## Question

A model of a large HfO₂ capacitor is held at constant voltage, and the stress continues unchanged after each breakdown. Uncorrelated spots form as a Poisson process: counts in disjoint time intervals are independent, and the mean number formed by time $t$ is

$$\Lambda(t)=(t/\tau)^\beta .$$

The assumed parameters are $\beta=$ 1.2 and $\tau=$ 100 s for the whole capacitor. Let $t_n$ be the time of the $n$-th spot and $\langle\cdot\rangle$ the mean over identically prepared capacitors. Find $\langle t_{11}\rangle/\langle t_{10}\rangle$ and the mean spacing $\langle t_{11}-t_{10}\rangle$.

## Wrong attempt

**This attempt reaches a wrong answer.**

Measure time by $G_n=(t_n/\tau)^\beta$. On this scale the spots form a Poisson process of unit rate. The tenth spot comes later than $g$ if at most nine have formed by then:

$$P(G_{10}>g)=\sum_{k=0}^{9}\frac{g^k e^{-g}}{k!}.$$

The negative derivative is the density $g^9e^{-g}/9!$. The further wait to the eleventh spot is independent of $G_{10}$ and has density $e^{-x}$. With $h=g+x$, the joint density of $G_{10}=g$ and $G_{11}=h$ is therefore

$$p(g,h)=\frac{g^9e^{-h}}{9!},\qquad 0<g<h .$$

Put $v=g/h$, so that $dg=h\,dv$ at fixed $h$. The density becomes

$$10\,v^9\cdot\frac{h^{10}e^{-h}}{10!},\qquad 0<v<1 .$$

The time ratio is $R=t_{11}/t_{10}=v^{-1/\beta}$, and its mean for $10\beta>1$ is

$$\langle R\rangle=\int_0^1 10\,v^{9-1/\beta}\,dv=\frac{10\beta}{10\beta-1}.$$

"Hence

$$\langle t_{11}\rangle=\langle R\rangle\,\langle t_{10}\rangle, \tag{A}$$

so the ratio of the mean times is 1.0909."

**Wrong answer:** $\langle t_{11}\rangle/\langle t_{10}\rangle=$ 1.0909, with a mean spacing of 61.51 s.

## The symptom

Set $\beta=1$. The spots then form at the constant rate $1/\tau$, every mean wait is $\tau$, and $\langle t_n\rangle=n\tau$. The ratio of the mean times must be $11/10$. The attempt gives $10/9$, which turns the tenth mean time $10\tau$ into a spacing of $10\tau/9$ instead of $\tau$.

The same argument for the first and second spots gives $n/(n-1)$ at $n=1$, which diverges, although $\langle t_2\rangle/\langle t_1\rangle=2$.

## The faulty line

Line (A) is at fault. The integral for $\langle R\rangle$ is correct, but it answers a different question. Since $t_{11}=R\,t_{10}$,

$$\langle t_{11}\rangle=\langle R\rangle\langle t_{10}\rangle+\operatorname{Cov}(R,t_{10}),$$

and (A) drops the covariance. With the independent wait $x$,

$$R=\left(1+\frac{x}{G_{10}}\right)^{1/\beta}.$$

For every $x>0$ this falls as $G_{10}$ grows. A late tenth spot thus goes with a smaller mean ratio, the covariance is negative, and (A) overestimates $\langle t_{11}\rangle$.

## Mended derivation

Average each time first. For general $n$ the density of $G_n$ is $g^{n-1}e^{-g}/\Gamma(n)$, by the same counting argument. With $t_n=\tau G_n^{1/\beta}$,

$$\langle t_n\rangle=\frac{\tau}{\Gamma(n)}\int_0^\infty g^{\,n-1+1/\beta}e^{-g}\,dg
=\tau\,\frac{\Gamma(n+1/\beta)}{\Gamma(n)} .$$

Now divide successive means and use $\Gamma(z+1)=z\,\Gamma(z)$ in numerator and denominator:

$$\frac{\langle t_{n+1}\rangle}{\langle t_n\rangle}
=\frac{n+1/\beta}{n}=1+\frac{1}{n\beta}.$$

The mean spacing follows by subtraction:

$$\langle t_{n+1}-t_n\rangle=\frac{\langle t_n\rangle}{n\beta}.$$

At $\beta=1$ this is $\tau$ for every $n$, as the symptom test demands.

A second route confirms the ratio. The factorised density shows that $v$ is independent of $G_{11}$. The inverse ratio $t_{10}/t_{11}=v^{1/\beta}$ may therefore be averaged separately:

$$\frac{\langle t_{10}\rangle}{\langle t_{11}\rangle}=\int_0^1 10\,v^{9+1/\beta}\,dv=\frac{10\beta}{10\beta+1}.$$

Its reciprocal is $1+1/(10\beta)$.

**Correct answer:** $\langle t_{11}\rangle/\langle t_{10}\rangle=$ 1.0833, with a mean spacing of 56.39 s.

## Size of the error

The false excess in the eleventh mean time, and equally in the spacing, is

$$\Delta=\langle t_{10}\rangle\left[\frac{10\beta}{10\beta-1}-1-\frac{1}{10\beta}\right]
=\frac{\langle t_{10}\rangle}{10\beta\,(10\beta-1)} .$$

| Quantity in the model | Correct | Wrong |
|---|---:|---:|
| $\langle t_{10}\rangle$ (s) | 676.6 | 676.6 |
| $\langle t_{11}\rangle$ (s) | 733.0 | 738.1 |
| Mean spacing (s) | 56.39 | 61.51 |

The excess is $\Delta=$ 5.13 s. Relative to the correct $\langle t_{11}\rangle$ it is $1/[(10\beta)^2-1]$, or 0.699 %. Relative to the correct spacing it is $1/(10\beta-1)$, or 9.09 %.

The mean spacing $\langle t_{n+1}-t_n\rangle$ is plotted against $n$ for $\beta=$ 1.2 and $\tau=$ 100 s, once from the correct result and once from line (A) applied to the $n$-th spot; the curves join the values at whole $n$. The wrong spacing is too large throughout, most strongly for the early spots, and the two curves draw together as $n$ grows.

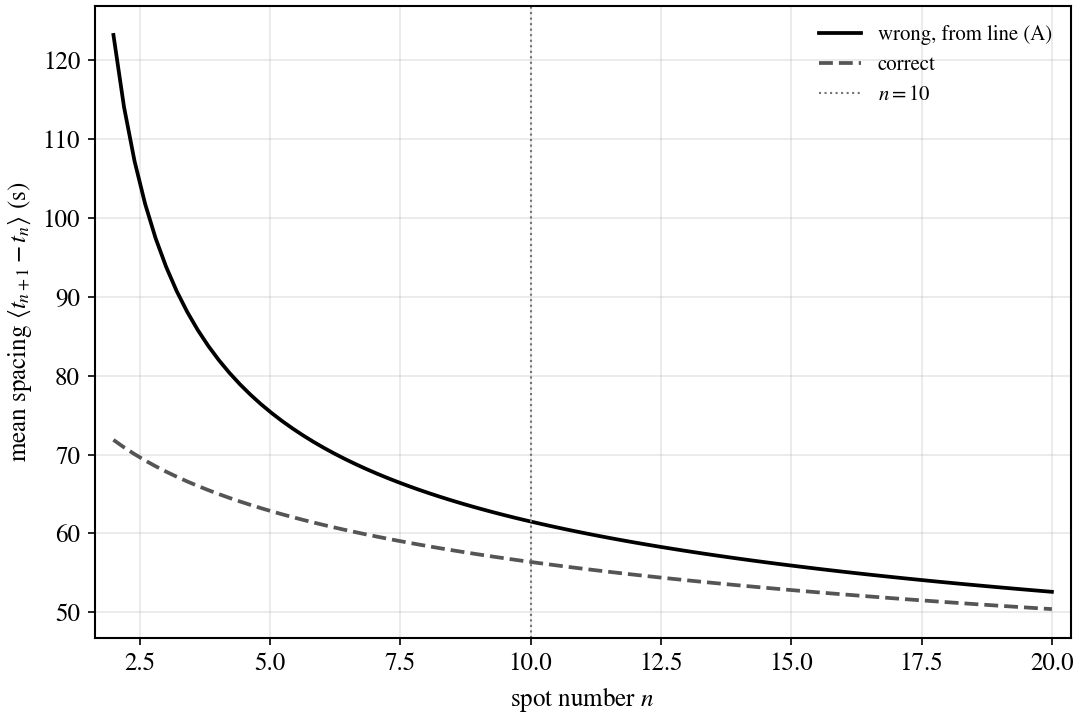

